# What pushes back when atomic planes slide?

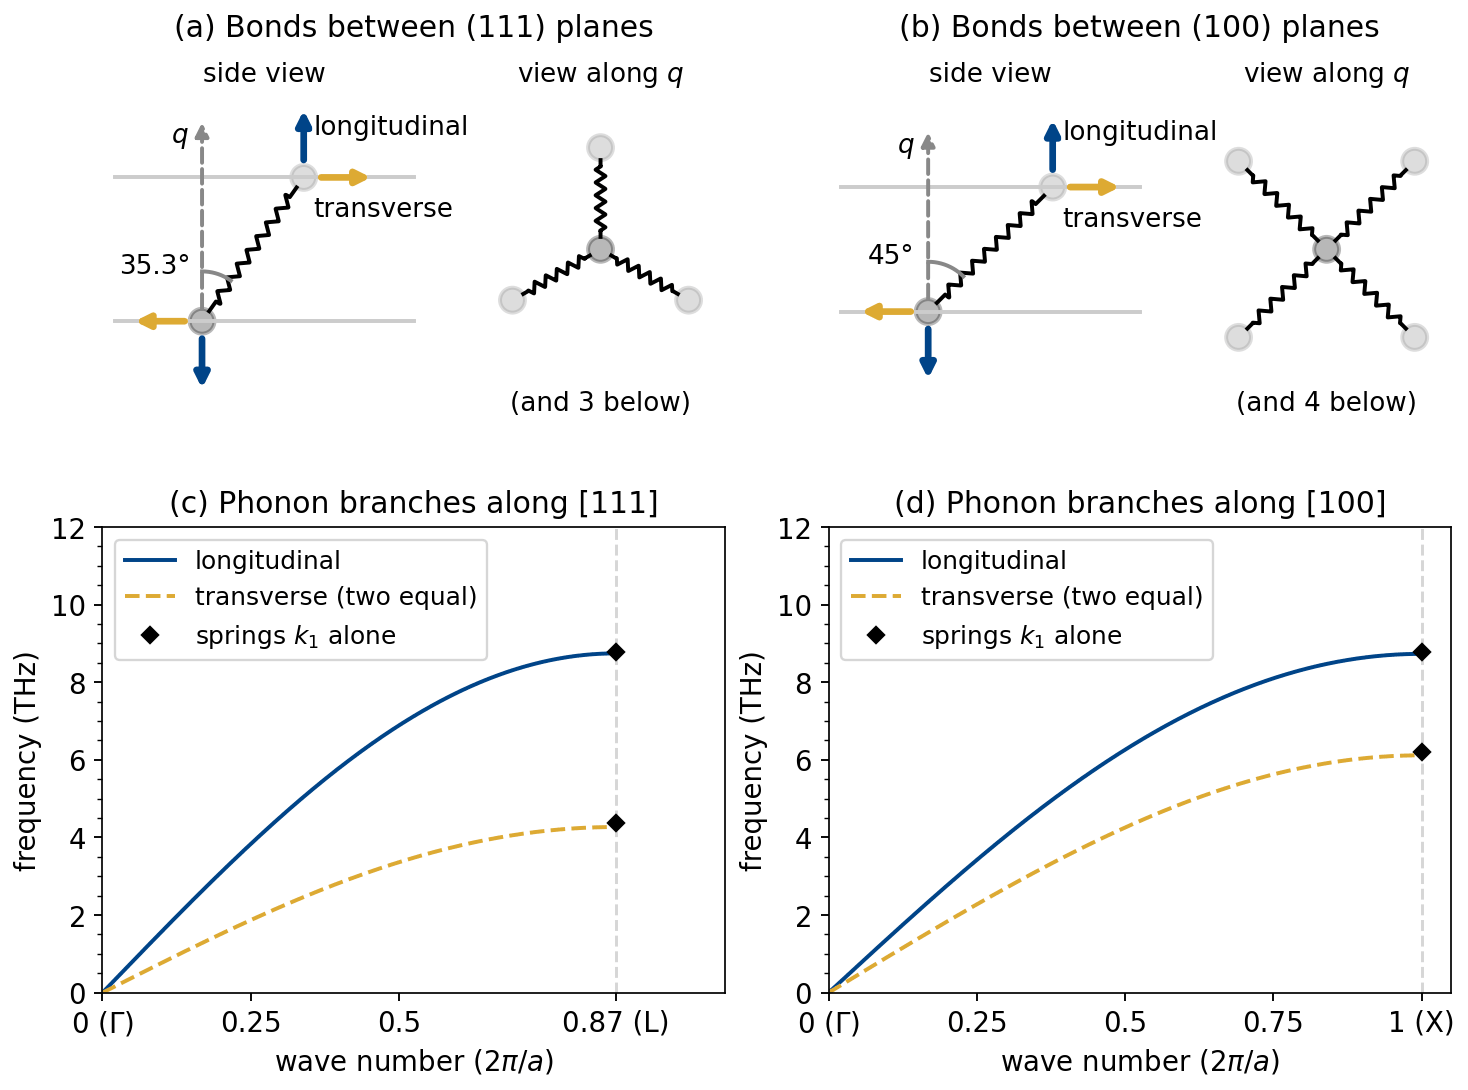

## Exercise

The figure belongs to a ball-and-spring model of a face-centred cubic crystal, with force constants close to those of nickel. Each atom is joined to its nearest neighbours by springs of stiffness $k_1$, which resist only a change of length. Much weaker forces are added: a sideways force between nearest neighbours, and forces between second neighbours. The curves contain everything; the black diamonds keep only the springs $k_1$.

A wave travelling along $q$ moves each atomic plane perpendicular to $q$ as a rigid sheet. At the right-hand end of each branch (L or X), neighbouring sheets move in exactly opposite directions. The coloured arrows in (a) and (b) show this motion.

1. A spring that resists only stretching can still oppose the sliding of one sheet over the next. Explain how, and use (a) and (b) to predict the ratio of transverse to longitudinal frequency at L and at X. Test your prediction on the curves.
2. Compare the ends of the branches in (c) with those in (d). Explain what agrees and what differs.
3. Imagine that the springs $k_1$ are removed and all the weaker forces are kept. Would the crystal still be stable against the transverse motion at L and at X? Decide from the figure.

## Solution

**1. The tilt of the springs provides the restoring force.**

Let two neighbouring sheets be displaced relative to each other by a small distance $d$. A spring whose direction makes an angle $\alpha$ with the displacement changes its length by $d\cos\alpha$. It pulls back along its own axis, and the part of that force opposing the displacement is $k_1 d\cos^2\alpha$. One factor of the cosine comes from the stretch, the other from the direction of the force. Springs within a sheet do nothing, because both their ends move together.

For longitudinal motion, $\alpha$ is the angle $\theta$ marked in the side view. For transverse motion, a spring contributes $\sin^2\theta$ times a factor for its direction within the plane. Averaged over the three or four springs in the view along $q$, that factor is $1/2$, whichever way the sheet slides. The stiffness towards one neighbouring sheet, per atom and in units of $k_1$, is therefore:

| Direction | Longitudinal | Transverse |
|---|---|---|
| [111] | $3\times\frac{2}{3}=2$ | $3\times\frac{1}{3}\times\frac{1}{2}=\frac{1}{2}$ |
| [100] | $4\times\frac{1}{2}=2$ | $4\times\frac{1}{2}\times\frac{1}{2}=1$ |

The sheet below doubles every entry and leaves the ratios unchanged. Frequency goes as the square root of stiffness, so the predicted ratios are $\sqrt{1/4}=0.50$ at L and $\sqrt{1/2}\approx0.71$ at X. Dividing the height of the dashed end by that of the solid end gives about 0.49 in (c) and 0.70 in (d).

If the springs stood parallel to $q$, $\sin\theta$ would be zero. Sliding would then not stretch them to first order, and they would give the transverse wave no restoring force at all.

**2. Alignment makes up for number, but only in the longitudinal wave.**

The solid curves end at practically the same height. Along [111] an atom has fewer springs to the next sheet, but they point more nearly along $q$, and the two effects cancel: both longitudinal entries in the table are 2. Against sliding, the two effects add up instead. There are only $3/4$ as many springs, and each, being steeper, resists only $2/3$ as strongly on average. Together they halve the transverse stiffness, so the dashed curve ends much lower in (c) than in (d).

The squared frequencies keep count of the springs. For any one spring, the squared cosines along three perpendicular directions add up to 1. Adding the longitudinal stiffness and the two equal transverse ones thus gives the number of springs to the next sheet: 3 along [111] and 4 along [100]. The sum of the three squared frequencies should then be $4/3\approx1.33$ times as large at X as at L. With equal longitudinal frequencies and the ratios read above,

$$\frac{1+2\times0.70^2}{1+2\times0.49^2}\approx1.34 .$$

The full curves reproduce the ratio of the two spring counts this well because the springs $k_1$ supply nearly all the stiffness: every branch ends close to its diamond.

**3. No. The transverse motion would be unstable at both points.**

Look closely at where the dashed curves end relative to their diamonds. In both panels the curve ends slightly below. At L and X, symmetry fixes the directions of motion, so the stiffnesses from different forces simply add, and with them their contributions to the squared frequency:

$$\nu^2=\nu^2_{k_1}+\nu^2_{\text{rest}} .$$

Here $\nu$ is the full frequency and $\nu_{k_1}$ is the value at the diamond. Since $\nu<\nu_{k_1}$, the contribution of the rest is negative. At L it takes away roughly a twentieth of what the springs $k_1$ supply.

With those springs gone, only the negative term would remain. A negative squared frequency means that a small displacement is driven further instead of being pulled back: the sheets would slide away from their positions. In this model, the weaker forces taken together work against the transverse wave at L and X, and it exists there because the strong springs are tilted.

Timing: the calculation behind this needed 0.24 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
